# How do I get a diffusion coefficient, with an error bar, from rotating-disk limiting currents?

I am calibrating mass transport in a plating cell with the one-electron reduction $\mathrm{Fe(CN)_6^{3-}}+e^-\to\mathrm{Fe(CN)_6^{4-}}$ in excess KCl. For that I need the diffusion coefficient $D$ of ferricyanide, which I want to take from a rotating disk. All readings here are made for the exercise and rounded as data are.

| Rotation rate $N$ (rev/s) | Plateau current $I$ (µA) |
|---|---|
| 4 | 240 |
| 9 | 351 |
| 16 | 470 |
| 25 | 586 |
| 36 | 698 |

Each current has a standard error $\sigma$ = 2 µA, and the rotation rates are taken as error-free. The disk radius is $R$ = 2.50 ± 0.01 mm. The bulk concentration is $c_b$ = 5.00 mol/m³, with an error of 1 %. For the kinematic viscosity I use an assumed model value $\nu$ = 0.01 cm²/s, with an assumed error of 2 %.

With the same solution, the cathode of the plating cell gives a background-corrected limiting current density $j_c$ = 1.20 mA/cm², with an error of 1 %. All errors are independent standard errors.

What are $D$, the background current of the disk and the diffusion-layer thickness in my cell, and how do the errors carry through?

## Answer

Fit the current against the square root of the angular speed $\omega=2\pi N$. The intercept is the background, the slope determines $D$, and $D$ converts $j_c$ into a thickness. Because $\nu$ is assumed and the readings are made up, the results belong to the model electrolyte.

### Premises

- The flow is steady and laminar, in an unbounded Newtonian liquid with constant $\nu$ and $D$. The disk is treated as part of an infinite rotating plane, so edge effects are left out.
- The KCl is taken to carry the current in the liquid, so ferricyanide moves by diffusion and convection without migration.
- On the plateau the ferricyanide concentration vanishes at the electrode.
- The Schmidt number $\mathrm{Sc}=\nu/D$ is large.
- A background current $I_0$, independent of $\omega$, adds to the transport-limited current.

Reduction currents count as positive, $F$ is the Faraday constant, and $n=1$.

### The flow

Let $z$ be the distance from the disk and $\zeta=z\sqrt{\omega/\nu}$. Von Kármán's substitution

$$v_r=r\omega f(\zeta),\qquad v_\varphi=r\omega g(\zeta),\qquad v_z=\sqrt{\nu\omega}\,h(\zeta)$$

reduces the continuity and Navier–Stokes equations to

$$h'=-2f,\qquad f''=f^2-g^2+hf',\qquad g''=2fg+hg',$$

with $f(0)=h(0)=0$, $g(0)=1$, and $f,g\to0$ far away. At the wall the second equation gives $f''(0)=-1$. With $a=f'(0)$ it follows that

$$h=-a\zeta^2+\tfrac13\zeta^3+O(\zeta^4).$$

To find $a$, put $h(\infty)=-\gamma$ and $f+\mathrm{i}g=\gamma^2\sum_{k\ge1}q_k e^{-k\gamma\zeta}$. The equations become the recurrence

$$k(k-1)\,q_k=\sum_{l=1}^{k-1}q_{k-l}\left[q_l-\frac{2(k-l)}{l}\operatorname{Re}q_l\right],$$

and the three wall conditions fix $\gamma$ and the complex number $q_1$. Keep ten terms, with repeated weighted averaging of the last partial sums, and impose $f(0)=0$ and $g(0)=1$. The assumed trial values $\operatorname{Im}q_1/\operatorname{Re}q_1$ = 1.299 and 1.301 then yield opposite signs of $h(0)$, and linear interpolation to $h(0)=0$ gives $a$ = 0.510.

### The limiting current

Neither $v_z$ nor the boundary conditions on the concentration depend on $r$. The transport equation is therefore solved by a profile $c(\zeta)$, and the current density is uniform over the disk. The profile obeys

$$c''=\mathrm{Sc}\,h\,c',\qquad c(0)=0,\qquad c(\infty)=c_b.$$

Integrating twice gives $c'(0)=c_b/J$, and Fick's law gives the current density:

$$j_{\lim}=\frac{nFDc_b}{J}\sqrt{\frac{\omega}{\nu}},\qquad J=\int_0^\infty\exp\left(\mathrm{Sc}\int_0^\zeta h(t)\,dt\right)d\zeta .$$

The axial flow points toward the disk, so the exponent falls with $\zeta$, and at large Sc the region near the wall dominates $J$. There the exponent is $\mathrm{Sc}\,(-a\zeta^3/3+\zeta^4/12+\dots)$. Substitute $s=(a\,\mathrm{Sc}/3)^{1/3}\zeta$, expand in the quartic term, and use $\int_0^\infty e^{-s^3}ds=\Gamma(4/3)$ and $\int_0^\infty s^4e^{-s^3}ds=\Gamma(5/3)/3$:

$$J=\left(\frac{3}{a\,\mathrm{Sc}}\right)^{1/3}\Gamma(4/3)\left[1+\kappa\,\mathrm{Sc}^{-1/3}+O(\mathrm{Sc}^{-2/3})\right].$$

Dropping the remainder leaves the model for the data,

$$j_{\lim}=\frac{K\,nF\,D^{2/3}\nu^{-1/6}\omega^{1/2}c_b}{1+\kappa\,\mathrm{Sc}^{-1/3}},\tag{1}$$

$$K=\frac{(a/3)^{1/3}}{\Gamma(4/3)},\qquad \kappa=\frac{(3/a)^{4/3}\,\Gamma(5/3)}{36\,\Gamma(4/3)}.$$

The constants are $K$ = 0.620 and $\kappa$ = 0.298. For $\mathrm{Sc}\to\infty$ the denominator tends to 1, and the numerator is the **Levich limiting current density**. The denominator does not depend on $\omega$, so a straight plot against $\sqrt\omega$ does not show that it can be dropped.

### Slope and background

With $x=\sqrt\omega$, the total current is $I=I_0+mx$, where $m=\pi R^2j_{\lim}/\sqrt\omega$. Let bars denote means over the five points, and let $S=\sum_k(x_k-\bar x)^2$. Least squares gives

$$m=\frac1S\sum_k(x_k-\bar x)I_k,\qquad I_0=\bar I-m\bar x .$$

The slope is a linear combination of independent readings, so its variance is $\sigma^2$ times the sum of the squared weights. These weights sum to zero, which makes $m$ uncorrelated with $\bar I$. Hence

$$\sigma_m=\frac{\sigma}{\sqrt S},\qquad \sigma_{I_0}=\sigma\sqrt{\frac15+\frac{\bar x^2}{S}} .$$

Your data give

- $m$ = 45.92 ± 0.25 µA s$^{1/2}$,
- $I_0$ = 8.6 ± 2.7 µA.

The squared residuals, summed and divided by $\sigma^2$, give $\chi^2$ = 4.0. For Gaussian errors and three degrees of freedom the expected value is 3 with standard deviation $\sqrt6$, so the scatter is consistent with the line and your stated $\sigma$.

Forcing the line through the origin would raise the slope by $I_0\sum_kx_k/\sum_kx_k^2$, which is 1.7 % of $m$.

### From the slope to D

Define a dimensionless slope $M$ and the unknown $u$:

$$M=\frac{m}{nF\pi R^2c_b\sqrt\nu},\qquad u=\mathrm{Sc}^{-1/3}.$$

Equation (1) becomes $M=Ku^2/(1+\kappa u)$. This quadratic has a single positive root:

$$u=\frac{M\kappa+\sqrt{M^2\kappa^2+4KM}}{2K},\qquad D=\nu u^3 .$$

Here $M$ = 0.00485 and $u$ = 0.0896, so $D$ = 718 µm²/s. The Schmidt number is then 1390, in keeping with the premise that it is large.

The Levich formula without the denominator would return

$$D_L=\nu\left(\frac MK\right)^{3/2}=\frac{D}{(1+\kappa u)^{3/2}},$$

which is 691 µm²/s, or 3.9 % below $D$.

### How the errors reach D

Work to first order in the data errors, with equation (1) held fixed as the model. The two expressions for $M$ give

$$d\ln M=d\ln m-d\ln c_b-2\,d\ln R-\tfrac12\,d\ln\nu=\frac{2+\kappa u}{1+\kappa u}\,d\ln u .$$

Inserting this in $d\ln D=d\ln\nu+3\,d\ln u$ yields

$$d\ln D=p\,(d\ln m-d\ln c_b-2\,d\ln R)+\left(1-\frac p2\right)d\ln\nu,\tag{2}$$

$$p=\frac{3(1+\kappa u)}{2+\kappa u}.$$

In the Levich limit $p=3/2$, and for your data $p$ = 1.52. Each source contributes its relative error times the magnitude of its coefficient in (2):

| Source | Relative error (%) | Coefficient | Contribution (%) |
|---|---|---|---|
| slope $m$ | 0.55 | $p$ | 0.84 |
| concentration $c_b$ | 1.00 | $-p$ | 1.52 |
| radius $R$ | 0.40 | $-2p$ | 1.22 |
| viscosity $\nu$ | 2.00 | $1-p/2$ | 0.48 |

Independent contributions add in quadrature, to 2.2 %:

**$D$ = 718 ± 16 µm²/s.**

The concentration contributes most. The difference $D-D_L$ exceeds the standard error of $D$, so dropping the Schmidt-number correction would shift the answer by more than its error bar.

Equation (1) and the Levich formula are compared in the plot through the slope $m$ that each predicts as a function of the diffusion coefficient, with $R$ = 2.50 mm, $c_b$ = 5.00 mol/m³ and $\nu$ = 0.01 cm²/s held fixed. The Levich curve lies higher, so it reaches your fitted slope already at $D_L$ = 691 µm²/s, whereas equation (1) reaches it at $D$ = 718 µm²/s. The Levich crossing falls to the left of the line $D-\sigma_D$, which marks one standard error below $D$.

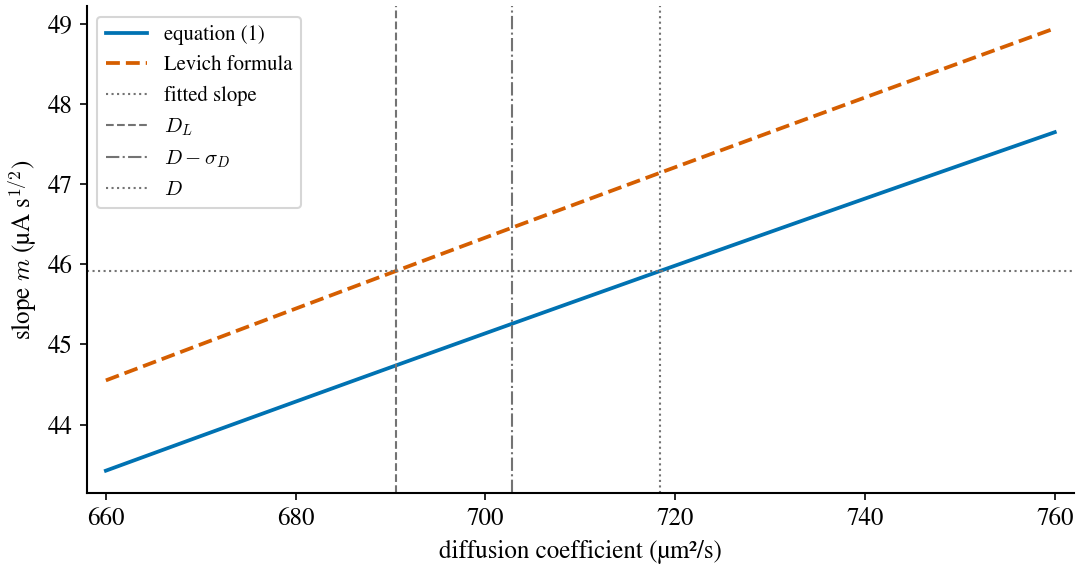

Further readings reduce $\sigma_m$, but they cannot separate $D$ from $c_b$, $R$ and $\nu$, because all four enter through the single number $m$. Even with $\sigma_m=0$, an error of 2.0 % would remain.

### Calibrating the cell

Define the equivalent diffusion-layer thickness of your cathode by

$$\delta=\frac{nFDc_b}{j_c}.$$

The same solution was used in both measurements, so the errors of $D$ and $c_b$ are correlated. Substituting (2) expresses the error of $\delta$ through independent quantities:

$$d\ln\delta=p\,d\ln m+(1-p)\,d\ln c_b-2p\,d\ln R+\left(1-\frac p2\right)d\ln\nu-d\ln j_c .$$

An overestimate of $c_b$ lowers the inferred $D$, and the two changes partly cancel in the product $Dc_b$. The quadrature sum is 1.9 %, whereas treating $D$ and $c_b$ as independent would overstate it as 2.6 %. The calibration of your cell is therefore

**$\delta$ = 28.9 ± 0.6 µm.**